# Solution key: invariant reaction near an allotropic transition of the solvent

## Question

A model contact metal M has a low-temperature solid form (lo) and a high-temperature solid form (hi). At fixed pressure, pure lo transforms to hi at $T_t$, absorbing $\Delta H_t>0$ per mole. Pure hi melts at $T_m>T_t$, absorbing $\Delta H_m>0$ per mole. An interstitial solute B dissolves in lo, hi and the liquid L.

Let $x_\varphi$ be the mole fraction of B in phase $\varphi$. At equal chemical potential of B, the partition coefficients are

$$k_{hi}=\frac{x_{hi}}{x_L},\qquad k_{lo}=\frac{x_{lo}}{x_L},\qquad 0<k_{hi},\,k_{lo}<1 .$$

Both are taken as independent of temperature. All phases are dilute, and composition terms are kept to first order in $x$. Heat-capacity differences between the forms of pure M are set to zero.

**(a)** Derive, by two different methods, the three-phase condition

$$x_L\,(k_{hi}-k_{lo})=\frac{\Delta H_t\,(T_t-T)}{R\,T\,T_t}, \tag{1}$$

and find which reaction occurs on cooling. **(b)** State what each method assumes. **(c)** Apply the result to two solutes.

**Notation.** $\Delta S_t=\Delta H_t/T_t$, $\Delta S_m=\Delta H_m/T_m$, and

$$r=\frac{k_{hi}-k_{lo}}{1-k_{hi}} .$$

The sign of $r$ is the sign of $k_{hi}-k_{lo}$.

**Answer to be reached.**

| Case | Reaction on cooling | Temperature | Condition for a solution |
|---|---|---|---|
| $k_{hi}<k_{lo}$ | peritectic, L + hi → lo | $T_t<T<T_m$ | none beyond the premises |
| $k_{hi}>k_{lo}$ | metatectic, hi → lo + L | $T<T_t$ | $r\,\Delta H_m<\Delta H_t$ |

In both cases the resulting $x_L$ must be small, as the first-order treatment presupposes.

## (a) Method 1: chemical potential of the solvent

**Step 1. Pure solvent.** With constant enthalpies and entropies of transformation, the molar Gibbs energies of pure M obey

$$g_{hi}-g_{lo}=\Delta H_t-T\Delta S_t=\Delta S_t(T_t-T), \tag{2}$$

$$g_L-g_{hi}=\Delta S_m(T_m-T). \tag{3}$$

**Step 2. Solid–solid equilibrium.** Raoult's law for the solvent gives $\mu_M^\varphi=g_\varphi+RT\ln(1-x_\varphi)$. Equality of $\mu_M$ in lo and hi requires

$$RT\ln\frac{1-x_{lo}}{1-x_{hi}}=g_{hi}-g_{lo}. \tag{4}$$

To first order the logarithm is $x_{hi}-x_{lo}=(k_{hi}-k_{lo})x_L$. Inserting (2) and dividing by $RT$ gives (1).

**Step 3. Solid–liquid equilibrium.** Equality of $\mu_M$ in hi and L gives, in the same way,

$$RT\,x_L(1-k_{hi})=\Delta S_m(T_m-T). \tag{5}$$

A positive $x_L$ therefore requires $T<T_m$. Equations (1) and (5) together fix both $T$ and $x_L$.

**Step 4. A test for the third phase.** Keep hi and L in equilibrium, so that $x_L(T)$ follows (5). Give lo the composition $k_{lo}x_L$, at which its solute has the same chemical potential as in hi and L. Define $\delta=\mu_M^{lo}-\mu_M^{hi}$. From (2) and (5),

$$\delta(T)=-\Delta S_t(T_t-T)+r\,\Delta S_m(T_m-T). \tag{6}$$

The tangent to the lo curve at this composition and the common tangent of hi and L meet the pure-B axis at the same point. Their intercepts on the pure-M axis differ by $\delta$.

- If $\delta<0$, the lo curve passes below the common tangent, and hi + L is unstable against the formation of lo.
- If $\delta>0$, the tangent to lo lies above the common tangent for every $x<1$. The lo curve is convex, because its mixing term has second derivative $RT/[x(1-x)]$, so it also lies above the common tangent. Then hi + L is stable against lo.

The invariant temperature is the zero of $\delta$:

$$T^*=\frac{\Delta H_t-r\,\Delta H_m}{\Delta S_t-r\,\Delta S_m}. \tag{7}$$

**Step 5. Case $k_{hi}<k_{lo}$.** Here $r<0$, so

$$\delta(T_t)=r\Delta S_m(T_m-T_t)<0,\qquad \delta(T_m)=\Delta S_t(T_m-T_t)>0 .$$

The linear function $\delta$ has one zero, and it lies between $T_t$ and $T_m$. The compositions are ordered $x_{hi}<x_{lo}<x_L$, so lo is the middle phase. Above $T^*$ the pair hi + L is stable; below $T^*$ lo undercuts it. Cooling therefore produces L + hi → lo, the peritectic reaction.

**Step 6. Case $k_{hi}>k_{lo}$.** Here $r>0$, and $\delta$ is positive at both $T_t$ and $T_m$.

Suppose first that $r\Delta H_m<\Delta H_t$. Because $T_m>T_t$, division gives $r\Delta S_m<\Delta H_t/T_m<\Delta S_t$. Numerator and denominator of (7) are both positive, so $T^*>0$. Since $\delta$ rises with $T$ and is already positive at $T_t$, its zero lies below $T_t$.

Suppose instead that $r\Delta H_m\ge\Delta H_t$.

- If $\Delta S_t>r\Delta S_m$, then (7) gives $T^*\le0$.
- If $\Delta S_t<r\Delta S_m$, then $\delta$ falls with $T$ but is still positive at $T_m$. Its zero lies above $T_m$, where (5) gives $x_L<0$.
- If $\Delta S_t=r\Delta S_m$, then $\delta$ is a positive constant and has no zero.

No invariant exists in any of these three situations, which establishes the condition in the table.

When the invariant exists, $x_{lo}<x_{hi}<x_L$, so hi is the middle phase. The pair hi + L is stable above $T^*$ and unstable below it. The middle phase thus belongs to the upper side of the three-phase line, and lo + L to the lower side. Cooling produces hi → lo + L, the metatectic reaction.

## (a) Method 2: counting occupied sites, then an entropy balance

**Step 1. Sum over occupations.** Let phase $\varphi$ offer $c_\varphi$ independent sites for B per atom of M; the liquid is described by cells in the same way. A site is empty with weight 1 or holds one B atom with weight $\zeta_\varphi=q_\varphi(T)\,e^{\mu_B/RT}$. For $N$ solvent atoms, the binomial theorem gives

$$\Xi_\varphi=\sum_j\binom{c_\varphi N}{j}\zeta_\varphi^{\,j}=(1+\zeta_\varphi)^{c_\varphi N}.$$

The amount of B per mole of M is $n_\varphi=c_\varphi\zeta_\varphi/(1+\zeta_\varphi)$. The thermodynamic potential per mole of M, at given $T$ and $\mu_B$, is

$$Y_\varphi=g_\varphi-c_\varphi RT\ln(1+\zeta_\varphi)=g_\varphi+c_\varphi RT\ln\!\left(1-\frac{n_\varphi}{c_\varphi}\right).$$

To first order this becomes

$$Y_\varphi=g_\varphi-RT\,n_\varphi. \tag{8}$$

The number of sites has cancelled.

**Step 2. Coexistence.** Per mole of M, $Y=G-\mu_B n$, which is the chemical potential of M. Phases in equilibrium share $T$, $\mu_B$ and $Y$. Setting $Y_{lo}=Y_{hi}$ in (8) gives

$$RT(n_{hi}-n_{lo})=g_{hi}-g_{lo}=\Delta H_t-\frac{T\,\Delta H_t}{T_t}.$$

Since $n=x/(1-x)$ equals $x$ to first order, $n_{hi}-n_{lo}=(k_{hi}-k_{lo})x_L$. Division by $RT$ gives (1).

**Step 3. Crossing of two lines.** Put $u=RT\,x_L$. The conditions $Y_{lo}=Y_{hi}$ and $Y_L=Y_{hi}$ are straight lines in the plane of $u$ and $T$:

$$T=T_t-\frac{k_{hi}-k_{lo}}{\Delta S_t}\,u,\qquad T=T_m-\frac{1-k_{hi}}{\Delta S_m}\,u. \tag{9}$$

They cross at

$$u^*=\frac{T_m-T_t}{\dfrac{1-k_{hi}}{\Delta S_m}-\dfrac{k_{hi}-k_{lo}}{\Delta S_t}}. \tag{10}$$

For $k_{hi}<k_{lo}$ the denominator is positive. Then $u^*>0$, and (9) places the crossing above $T_t$ and below $T_m$.

For $k_{hi}>k_{lo}$ a crossing at $u^*>0$ lies below $T_t$. It needs a positive denominator, $r\Delta S_m<\Delta S_t$. A positive temperature also needs $(k_{hi}-k_{lo})u^*<\Delta H_t$. With (10), this second requirement becomes $r\Delta H_m<\Delta H_t$, which implies the first because $T_m>T_t$.

**Step 4. Entropy of reaction.** Let a reaction convert $\nu_\varphi$ moles of M in each phase, counted positive for products. Conservation of M and B requires $\sum\nu_\varphi=0$ and $\sum\nu_\varphi n_\varphi=0$. Because the ratios $n_\varphi/n_L$ are constant, the second sum vanishes at every $T$ and $\mu_B$ when the $\nu_\varphi$ are held fixed. Equation (8) then gives $\sum\nu_\varphi Y_\varphi=\sum\nu_\varphi g_\varphi$. The entropy per mole of M is $-(\partial Y_\varphi/\partial T)_{\mu_B}$, so the reaction entropy follows from the entropies of pure M alone.

*Case $k_{hi}<k_{lo}$.* The middle phase lo forms from a share $f$ of L and $1-f$ of hi:

$$f=\frac{k_{lo}-k_{hi}}{1-k_{hi}},\qquad \Delta S=-\Delta S_t-f\,\Delta S_m<0. \tag{11}$$

*Case $k_{hi}>k_{lo}$.* The middle phase hi splits into a share $p$ of L and $1-p$ of lo:

$$p=\frac{k_{hi}-k_{lo}}{1-k_{lo}},\qquad \Delta S=-(1-p)\Delta S_t+p\,\Delta S_m=\frac{1-k_{hi}}{1-k_{lo}}\,(r\Delta S_m-\Delta S_t). \tag{12}$$

This is negative whenever the invariant exists.

The reaction Gibbs energy is zero at the invariant and has temperature derivative $-\Delta S>0$. It is negative just below the invariant, so both reactions run in the stated direction on cooling: L + hi → lo in the first case, hi → lo + L in the second.

## (b) What each method assumes

**Shared premises.** Pressure is fixed, the phases are in equilibrium, and $x$ is kept to first order. The entropies of transformation of pure M and both partition coefficients do not depend on temperature.

**Method 1** takes Raoult's law for the solvent and Henry's law for the solute as given. It needs no picture of where the solute sits. The direction of reaction comes from the convexity of the Gibbs energy curve and the sign of $\delta$.

**Method 2** assumes independent sites or cells, each holding at most one B atom. It does not take Raoult's law as a premise, since the sum over occupations supplies the solvent potential. The direction of reaction comes from conservation of M and B and the entropy balance.

## (c) Numerical application

The assumed parameters of the model metal are $T_t=$ 1750 K, $T_m=$ 1800 K, $\Delta H_t=$ 2 kJ/mol and $\Delta H_m=$ 14 kJ/mol. Both solutes have an assumed $k_{hi}=$ 0.2.

**Solute 1: the invariant is given at 1768 K. Find $x_L$ and $k_{lo}$.**

Equation (5) gives

$$x_L=\frac{\Delta S_m(T_m-T)}{RT(1-k_{hi})}=0.0212.$$

Equation (1) then gives

$$k_{lo}=k_{hi}+\frac{\Delta H_t(T-T_t)}{R\,T\,T_t\,x_L}=0.266.$$

Thus $k_{lo}>k_{hi}$, and the reaction is the peritectic L + hi → lo. By (11), the liquid supplies a share $f=$ 0.0827 of the solvent in the new lo phase. The heat released, $-T\Delta S$, is 3.16 kJ per mole of M in that phase.

Keeping the logarithms of Raoult's law gives $x_L=$ 0.0209 and $k_{lo}=$ 0.267.

**Solute 2: $k_{lo}=$ 0.18 is assumed. Find the invariant.**

Here $k_{hi}>k_{lo}$ and $r=$ 0.0250. The product $r\Delta H_m=$ 0.350 kJ/mol is smaller than $\Delta H_t$, so the metatectic exists. Equations (7) and (5) give

$$T^*=1739.7\ \text{K},\qquad x_L=0.0405.$$

The invariant lies 10.3 K below $T_t$, and the reaction is hi → lo + L. By (12), the liquid receives a share $p=$ 0.0244 of the solvent from the hi phase. The heat released is 1.61 kJ per mole of M in the consumed hi phase.

Compared with $T_t$, the invariant temperature $T^*$ from (7) is lower for $k_{lo}<k_{hi}$ (metatectic) and higher for $k_{lo}>k_{hi}$ (peritectic). It is plotted against $k_{lo}$ with $k_{hi}=$ 0.2, $T_t=$ 1750 K, $T_m=$ 1800 K, $\Delta H_t=$ 2 kJ/mol and $\Delta H_m=$ 14 kJ/mol held fixed. The curve rises with $k_{lo}$, crosses $T_t$ at $k_{lo}=k_{hi}$ and stays below $T_m$.

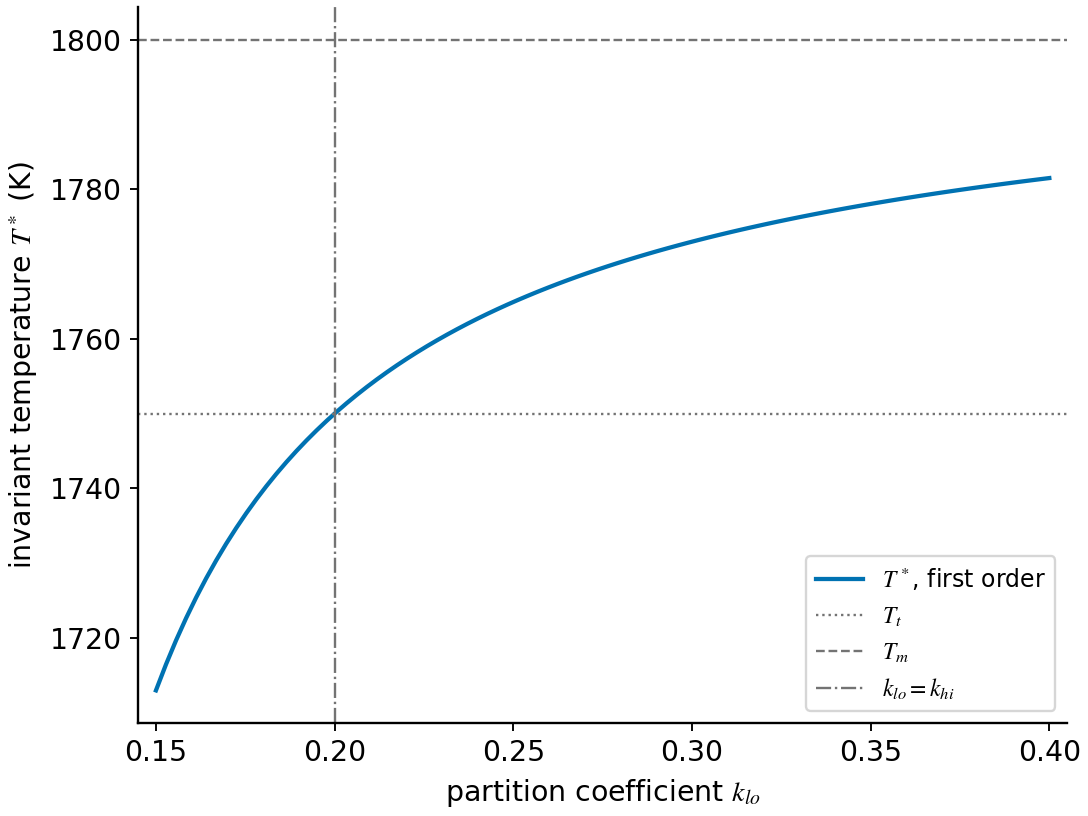

Keeping the logarithms, with the same partition coefficients, gives an invariant at 1740.0 K.